# Dissociative Langmuir isotherm and its square-root law

## Statement

A diatomic gas that adsorbs as two atoms on neighbouring empty sites, and desorbs by recombination of neighbouring atoms, has at pressure $p$ the equilibrium coverage

$$\theta_{\rm eq}=\frac{\sqrt{Kp}}{1+\sqrt{Kp}}. \tag{1}$$

The constant $K$ depends on temperature and has the dimension of an inverse pressure. For $Kp\ll1$ the layer is dilute and obeys the square-root law

$$\theta_{\rm eq}\simeq\sqrt{Kp}. \tag{2}$$

These results hold under four premises.

1. **Sites.** The surface has $M$ equivalent sites, with $M\to\infty$ at fixed area density $n_s$. Each site has $z$ nearest neighbours and holds at most one atom. Adsorbed atoms do not interact otherwise and do not enter the solid.
2. **Gas.** The gas is ideal and consists of homonuclear diatomic molecules of mass $m$. Gas and surface have the same temperature $T$.
3. **Elementary steps.** A molecule dissociates onto two neighbouring empty sites. Two atoms on neighbouring sites recombine and leave as a molecule. The rate of either step at a given pair does not depend on the occupation of the other sites.
4. **Random filling.** All arrangements of a given number of atoms are equally probable. In equilibrium this follows from premise 1, as Problem 4 shows. For a changing coverage it is the premise that hopping randomises the layer between adsorption and desorption events.

The coverage $\theta=N/M$ counts the $N$ adsorbed **atoms** per site, so a full layer contains half a molecule per site. Boltzmann's constant is $k_B$ and Planck's constant is $h$.

## Problem 1. Pairs on a randomly filled surface

Show that two given neighbouring sites are both occupied with probability $\theta^2$, and both empty with probability $(1-\theta)^2$, in the limit of many sites.

**Solution.** There are $\binom MN$ equally probable arrangements. If both sites of the pair are occupied, the remaining $N-2$ atoms can be placed on the remaining $M-2$ sites in $\binom{M-2}{N-2}$ ways. The probability of an occupied pair is therefore

$$P_{\rm occ}=\frac{\binom{M-2}{N-2}}{\binom MN}=\frac{N(N-1)}{M(M-1)}=\theta^2-\frac{\theta(1-\theta)}{M-1}.$$

The $M-N$ vacancies are also arranged at random, so replacing $\theta$ by $1-\theta$ gives the probability of an empty pair:

$$P_{\rm emp}=(1-\theta)^2-\frac{\theta(1-\theta)}{M-1}.$$

The last term in each expression is at most $1/[4(M-1)]$ in magnitude. For $M\to\infty$ at fixed $\theta$,

$$P_{\rm occ}=\theta^2,\qquad P_{\rm emp}=(1-\theta)^2. \tag{3}$$

## Problem 2. The isotherm from the balance of rates

Let $s_0$ be the probability that a molecule striking the empty surface dissociates, averaged over the thermal flux. Let $w$ be the probability per unit time that an occupied pair recombines. Show that

$$\frac{d\theta}{dt}=k_a\,p\,(1-\theta)^2-k_d\,\theta^2, \tag{4}$$

with

$$k_a=\frac{2s_0}{n_s\sqrt{2\pi mk_BT}},\qquad k_d=zw, \tag{5}$$

and that Eq. (1), with $K=k_a/k_d$, is the unique and stable stationary coverage.

**Solution.** The gas has number density $p/k_BT$. Averaging the velocity component $v$ towards the surface over the Maxwell distribution gives the number of molecules arriving per unit area and time:

$$\Phi=\frac{p}{k_BT}\int_0^\infty v\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/2k_BT}\,dv=\frac{p}{\sqrt{2\pi mk_BT}}.$$

A molecule needs an empty pair. By premise 3 and Eq. (3), the flux of molecules that adsorb is $s_0\Phi(1-\theta)^2$.

Each site belongs to $z$ pairs and each pair contains two sites, so there are $zn_s/2$ pairs per unit area. The fraction $\theta^2$ of them is occupied, and the flux of molecules that desorb is $\tfrac12zn_sw\,\theta^2$.

Every event of either kind changes the number of adsorbed atoms by two. Hence

$$n_s\frac{d\theta}{dt}=2s_0\Phi(1-\theta)^2-zn_sw\,\theta^2,$$

and division by $n_s$ gives Eqs. (4) and (5).

For $p>0$ the right side of Eq. (4) decreases strictly from $k_ap$ at $\theta=0$ to $-k_d$ at $\theta=1$. It therefore has one zero in this interval. The coverage rises when it is below that zero and falls when it is above, so the stationary state is stable. At the zero,

$$\left(\frac{\theta_{\rm eq}}{1-\theta_{\rm eq}}\right)^2=\frac{k_a}{k_d}\,p=Kp. \tag{6}$$

The ratio $\theta_{\rm eq}/(1-\theta_{\rm eq})$ is positive, so it equals $+\sqrt{Kp}$. Solving for $\theta_{\rm eq}$ gives Eq. (1).

## Problem 3. The square-root law and its error

Write $x=\sqrt{Kp}$. Show that Eq. (2) overestimates the coverage by the fraction $x$ of its true value, and that the logarithmic slope of the isotherm is

$$\frac{\partial\ln\theta_{\rm eq}}{\partial\ln p}=\frac{1-\theta_{\rm eq}}{2}. \tag{7}$$

Find the pressure ratio needed to raise the coverage from $1/10$ to $9/10$.

**Solution.** With $\theta_{\rm eq}=x/(1+x)$,

$$\frac{x-\theta_{\rm eq}}{\theta_{\rm eq}}=(1+x)-1=x.$$

The relative error vanishes as $Kp\to0$, which proves Eq. (2). It stays within a chosen tolerance $\delta$ for

$$p\le\frac{\delta^2}{K}. \tag{8}$$

For the slope, differentiate $\ln\theta_{\rm eq}=\ln x-\ln(1+x)$ and use $\partial\ln x/\partial\ln p=1/2$:

$$\frac{\partial\ln\theta_{\rm eq}}{\partial\ln p}=\frac12\left(1-\frac{x}{1+x}\right)=\frac{1-\theta_{\rm eq}}{2}.$$

In the dilute limit the slope is $1/2$, so halving the coverage requires a quarter of the pressure. The exponent comes from Eq. (4): in this limit the adsorption rate is proportional to $p$ and the desorption rate to $\theta^2$.

By Eq. (6), half the sites are filled at $p=1/K$. The coverages $1/10$ and $9/10$ correspond to $Kp=9^{-2}$ and $Kp=9^2$, so the required pressure ratio is $9^4$.

## Problem 4. The equilibrium constant from partition functions

Let $E_b$ be the energy released when a molecule at rest in its internal ground state becomes two adsorbed atoms in their ground states. Let $q_a$ be the partition function of one atom on its site and $q_{\rm int}$ the internal partition function of a gas molecule, each counted from its own ground state. Derive Eq. (6) without rate coefficients, and show that

$$K=\frac{\lambda^3}{k_BT}\,\frac{q_a^2}{q_{\rm int}}\,e^{E_b/k_BT},\qquad \lambda=\frac{h}{\sqrt{2\pi mk_BT}}. \tag{9}$$

**Solution.** Take the ground state of the molecule at rest as the zero of energy. An adsorbed atom then has the ground-state energy $-E_b/2$. By premise 1, every arrangement of $N$ atoms has the same statistical weight, which proves random filling in equilibrium. The partition function of the layer is

$$Z_N=\binom MN\,q_a^N\,e^{NE_b/2k_BT}.$$

For large $M$, Stirling's formula gives

$$\ln\binom MN=-M\left[\theta\ln\theta+(1-\theta)\ln(1-\theta)\right],$$

whose derivative with respect to $N$ is $\ln[(1-\theta)/\theta]$. The chemical potential of an adsorbed atom is therefore

$$\mu_a=-k_BT\,\frac{\partial\ln Z_N}{\partial N}=k_BT\ln\frac{\theta}{(1-\theta)\,q_a}-\frac{E_b}{2}.$$

A classical ideal gas of $N_g$ molecules in a volume $V$ has the partition function $(Vq_{\rm int}/\lambda^3)^{N_g}/N_g!$. With $N_g/V=p/k_BT$, its chemical potential per molecule is

$$\mu_g=k_BT\ln\frac{p\lambda^3}{k_BT\,q_{\rm int}}.$$

Adsorbing one molecule changes the total free energy by $2\mu_a-\mu_g$, and this change vanishes in equilibrium. Exponentiating $2\mu_a=\mu_g$ gives

$$\left(\frac{\theta_{\rm eq}}{1-\theta_{\rm eq}}\right)^2=p\,\frac{\lambda^3}{k_BT}\,\frac{q_a^2}{q_{\rm int}}\,e^{E_b/k_BT}.$$

This is Eq. (6) with the constant of Eq. (9). Both derivations describe the same equilibrium, so $k_a/k_d$ must equal this constant. Once the sticking probability and the partition functions are specified, the desorption coefficient is fixed as $k_d=k_a/K$.

## Problem 5. Dependence on temperature

Specialise the model as follows. An adsorbed atom stays in its vibrational ground state, so $q_a=1$. The molecule is a classical rigid rotor with rotational temperature $\Theta_r$ and symmetry number 2. Nuclear spin then contributes equal factors to $q_a^2$ and $q_{\rm int}$ and is omitted from both. The sticking probability is $s_0=s_*e^{-E_a/k_BT}$, with a constant prefactor $s_*$ and a barrier $E_a$.

Show that the isosteric heat per molecule, $E_{\rm st}=k_BT^2(\partial\ln p/\partial T)_\theta$, and the temperature coefficient of the coverage are

$$E_{\rm st}=E_b+\tfrac72k_BT,\qquad \left(\frac{\partial\ln\theta_{\rm eq}}{\partial T}\right)_p=-\frac{(1-\theta_{\rm eq})\,E_{\rm st}}{2k_BT^2}, \tag{10}$$

and that

$$k_d=\frac{2s_*q_{\rm int}}{n_s\lambda^2}\,\frac{k_BT}{h}\,e^{-(E_a+E_b)/k_BT}. \tag{11}$$

**Solution.** For the classical rotor the sum over the rotational quantum number $J$ becomes an integral:

$$q_{\rm int}=\frac12\int_0^\infty(2J+1)\,e^{-J(J+1)\Theta_r/T}\,dJ=\frac{T}{2\Theta_r}.$$

Since $\lambda^3\propto T^{-3/2}$, Eq. (9) gives $K\propto T^{-7/2}e^{E_b/k_BT}$. At fixed coverage the product $Kp$ is constant, so

$$E_{\rm st}=-k_BT^2\,\frac{d\ln K}{dT}=E_b+\tfrac72k_BT.$$

The coverage depends on $K$ and $p$ through their product. Equation (7) therefore also gives $\partial\ln\theta_{\rm eq}/\partial\ln K$, and multiplying it by $d\ln K/dT=-E_{\rm st}/k_BT^2$ yields the second part of Eq. (10). At fixed pressure, a dilute coverage thus responds to temperature with half the heat per molecule.

Finally, Eq. (5) can be written $k_a=2s_0\lambda/(n_sh)$. Dividing by Eq. (9) with $q_a=1$ gives Eq. (11). The barrier $E_a$ reduces $k_a$ and $k_d$ by the same factor and leaves the isotherm unchanged.

## Problem 6. The approach to equilibrium

An empty surface is exposed to a constant pressure from $t=0$. Show that

$$\theta(t)=\frac{x\tanh(t/2\tau)}{1+x\tanh(t/2\tau)},\qquad \tau=\frac{1}{2k_d\sqrt{Kp}}, \tag{12}$$

and find the time at which the coverage reaches a fraction $f$ of its equilibrium value.

**Solution.** Introduce the ratio of filled to empty sites, $y=\theta/(1-\theta)$. Its derivative is $dy/dt=(1-\theta)^{-2}\,d\theta/dt$. With $k_ap=k_dx^2$, Eq. (4) becomes

$$\frac{dy}{dt}=k_d\,(x^2-y^2).$$

Separation of variables with $y(0)=0$ gives

$$\frac{x-y}{x+y}=e^{-2k_dxt}=e^{-t/\tau},$$

so that $y=x\tanh(t/2\tau)$. Substitution into $\theta=y/(1+y)$ gives Eq. (12), which tends to Eq. (1) as $t\to\infty$. Setting $\theta=fx/(1+x)$ and solving for the hyperbolic tangent gives

$$t_f=2\tau\,\operatorname{artanh}\frac{f}{1+(1-f)\,x}. \tag{13}$$

The relaxation time $\tau$ is proportional to $p^{-1/2}$. In the dilute range, a reduction of pressure that halves the equilibrium coverage therefore doubles the relaxation time.

## Problem 7. Pump-down of a dilute layer

A surface of area $A$ with initial coverage $\theta_0$ is the sole gas source in an isothermal chamber pumped at constant volume speed $S$. Take the gas as quasi-steady: it stores no molecules, and the pump removes at each instant the net amount released by the surface. Take the layer as dilute, so that $(1-\theta)^2$ in Eq. (4) is replaced by 1. Define

$$B=\tfrac12An_sk_BT,\qquad S_a=Bk_a,\qquad k_e=\frac{k_d\,S}{S+S_a}.$$

Show that

$$\theta(t)=\frac{\theta_0}{1+k_e\theta_0t},\qquad p(t)=\frac{Bk_e}{S}\,\theta(t)^2, \tag{14}$$

and find the condition under which pressure and coverage follow the square-root law during pumping.

**Solution.** A full layer yields $An_s/2$ molecules, so $B$ is its gas content expressed as pressure times volume. By Eq. (5), $S_a=As_0\sqrt{k_BT/2\pi m}$ is the volume speed at which the empty surface takes up gas. Equating the pump throughput to the net release gives

$$Sp=-B\,\frac{d\theta}{dt}=B\,(k_d\theta^2-k_ap).$$

Solving for the pressure and substituting back,

$$p=\frac{Bk_d\,\theta^2}{S+S_a},\qquad \frac{d\theta}{dt}=-k_e\theta^2.$$

The second equation integrates to $1/\theta=1/\theta_0+k_et$, which proves Eq. (14). The time needed to reach a coverage $\theta_1<\theta_0$ is

$$t_1=\frac1{k_e}\left(\frac1{\theta_1}-\frac1{\theta_0}\right). \tag{15}$$

For $k_e\theta_0t\gg1$ the coverage tends to $1/(k_et)$ and the pressure to $B/(Sk_et^2)$, both independent of the initial coverage.

To compare with the isotherm, multiply the pressure by $K=k_a/k_d$:

$$Kp=\frac{S_a}{S+S_a}\,\theta^2. \tag{16}$$

For $S\ll S_a$ this reduces to $Kp=\theta^2$. The layer then follows the square-root law as it empties, and $k_e\simeq S/(BK)$ is proportional to the pump speed. For $S\gg S_a$ the pressure is below the equilibrium value for the momentary coverage by the factor $S_a/S$, and $k_e\simeq k_d$ is set by recombination.

Keeping the factor $(1-\theta)^2$ would replace $S_a$ by $S_a(1-\theta)^2$ in the balance. At any coverage the coefficient of $-\theta^2$ in the rate law therefore lies between $k_e$ and $k_d$, and the dilute premise changes it by a fraction of at most $S_a/S$.

## Problem 8. Hydrogen on a copper gasket

A copper gasket exposes an area of 10 cm² to the inside of a deposition chamber that uses hydrogen as a process gas. The temperature is 300 K, the process pressure is 100 Pa, the pump speed is 0.1 m³/s, and the molecular mass is 2.016 amu.

Represent the gasket and the gas by the model of Problem 5, under premises 1 to 4, with the following assumed parameters. All the results below are those of this model.

| Assumed parameter | Value |
|---|---|
| Site density $n_s$ | 1.5 × 10¹⁵ cm⁻² |
| Binding energy per molecule $E_b$ | 0.3 eV |
| Adsorption barrier $E_a$ | 0.5 eV |
| Sticking prefactor $s_*$ | 0.05 |
| Rotational temperature $\Theta_r$ | 90 K |

(a) Find $K$, the rate coefficients, and the pressure up to which the square-root law has a relative error of at most 0.01.

(b) Tabulate the equilibrium coverage and the relaxation time against pressure. Find the hydrogen held at the process pressure and the time an empty gasket needs to reach the fraction 0.99 of it.

(c) After equilibration the process gas is removed, and pumping proceeds from $t=0$ under the premises of Problem 7. Find the coverage and the pressure after 3600 s.

(d) Compare the times needed to reach a coverage of 1 × 10⁻⁵ at 300 K and with the chamber brought to 400 K at $t=0$.

**Solution.** (a) At 300 K the thermal wavelength $\lambda$ is 0.0710 nm and $q_{\rm int}$ is 1.67. Equation (9) gives $K$ = 5.68 × 10⁻⁶ Pa⁻¹, so half coverage corresponds to 1.76 × 10⁵ Pa. The sticking probability $s_0$ is 1.99 × 10⁻¹⁰. Equations (5) and (11) give $k_a$ = 2.85 × 10⁻⁶ Pa⁻¹ s⁻¹ and $k_d$ = 0.501 s⁻¹. By Eq. (8), the square-root law meets the tolerance up to 17.6 Pa.

(b) Equations (1), (2) and (12) give the following values.

| $p$ (Pa) | $\theta_{\rm eq}$ | $\sqrt{Kp}$ | $\tau$ (s) |
|---|---|---|---|
| 1 × 10⁻⁶ | 2.38 × 10⁻⁶ | 2.38 × 10⁻⁶ | 4.19 × 10⁵ |
| 0.01 | 2.38 × 10⁻⁴ | 2.38 × 10⁻⁴ | 4190 |
| 100 | 0.0233 | 0.0238 | 41.9 |
| 1 × 10⁴ | 0.192 | 0.238 | 4.19 |

The first two rows lie within the limit found in (a). Between them the pressure rises by a factor of 1 × 10⁴ and the coverage by a factor of 99.98. At the process pressure the square-root law overestimates the coverage by 2.38 percent.

At that pressure the gasket holds $An_s\theta_{\rm eq}$ = 3.49 × 10¹⁴ atoms, equivalent to $B\theta_{\rm eq}$ = 7.23 × 10⁻⁷ Pa m³ of molecular hydrogen. By Eq. (13), an empty gasket reaches the fraction 0.99 of this amount in 221 s.

(c) The uptake speed $S_a$ is 8.84 × 10⁻¹¹ m³/s, so $S_a/S$ = 8.84 × 10⁻¹⁰. This ratio bounds both the relative difference between $k_e$ and $k_d$ and the effect of the dilute premise on the rate. The pump-down is thus limited by recombination.

Starting from $\theta_0$ = 0.0233, the coverage halves in $1/(k_e\theta_0)$ = 85.7 s. After 3600 s, Eq. (14) gives a coverage of 5.41 × 10⁻⁴ and a pressure of 4.56 × 10⁻¹¹ Pa. The square-root law would assign to that coverage the equilibrium pressure $\theta^2/K$ = 0.0516 Pa, which is larger by the factor $1+S/S_a$ of Eq. (16).

(d) At 300 K, Eq. (15) gives 1.99 × 10⁵ s. At 400 K the coefficient $k_d$ is 2720 s⁻¹ and $S_a/S$ is 1.28 × 10⁻⁷, so recombination still limits the rate. The time falls to 36.7 s, shorter by a factor of 5430.

Heating also shifts the isotherm. The isosteric heat of Eq. (10) is 0.390 eV at 300 K, and $K$ falls to 1.14 × 10⁻⁷ Pa⁻¹ at 400 K. By the square-root law, the dilute equilibrium coverage of the model gasket at a given hydrogen pressure is then lower by the square root of the ratio of the two constants, a factor of 7.06.

The plot below shows the isotherm of Eq. (1) and the square-root law of Eq. (2) for the model gasket at 300 K and 400 K, on logarithmic axes. At low pressure both isotherms follow parallel lines of slope $1/2$; near $p=1/K$, where half the sites are filled, they bend towards a full layer while the square-root law keeps rising. Heating moves the curve to higher pressure without changing its shape, so the pressure of half coverage rises from 1.76 × 10⁵ Pa to 8.77 × 10⁶ Pa.

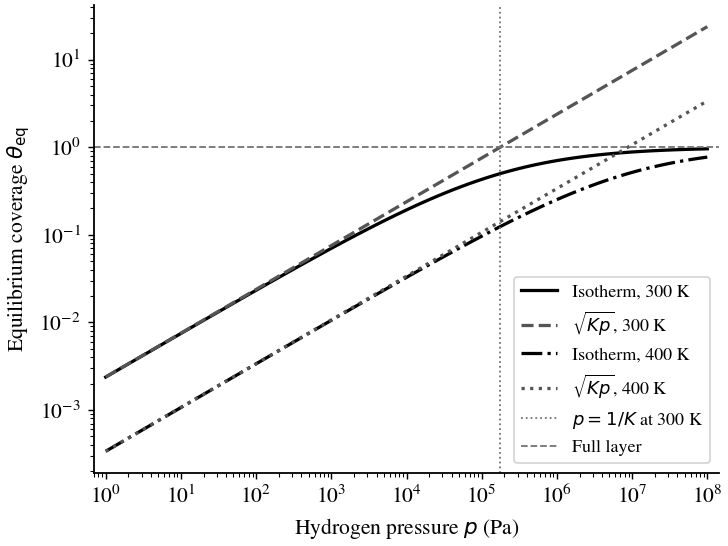

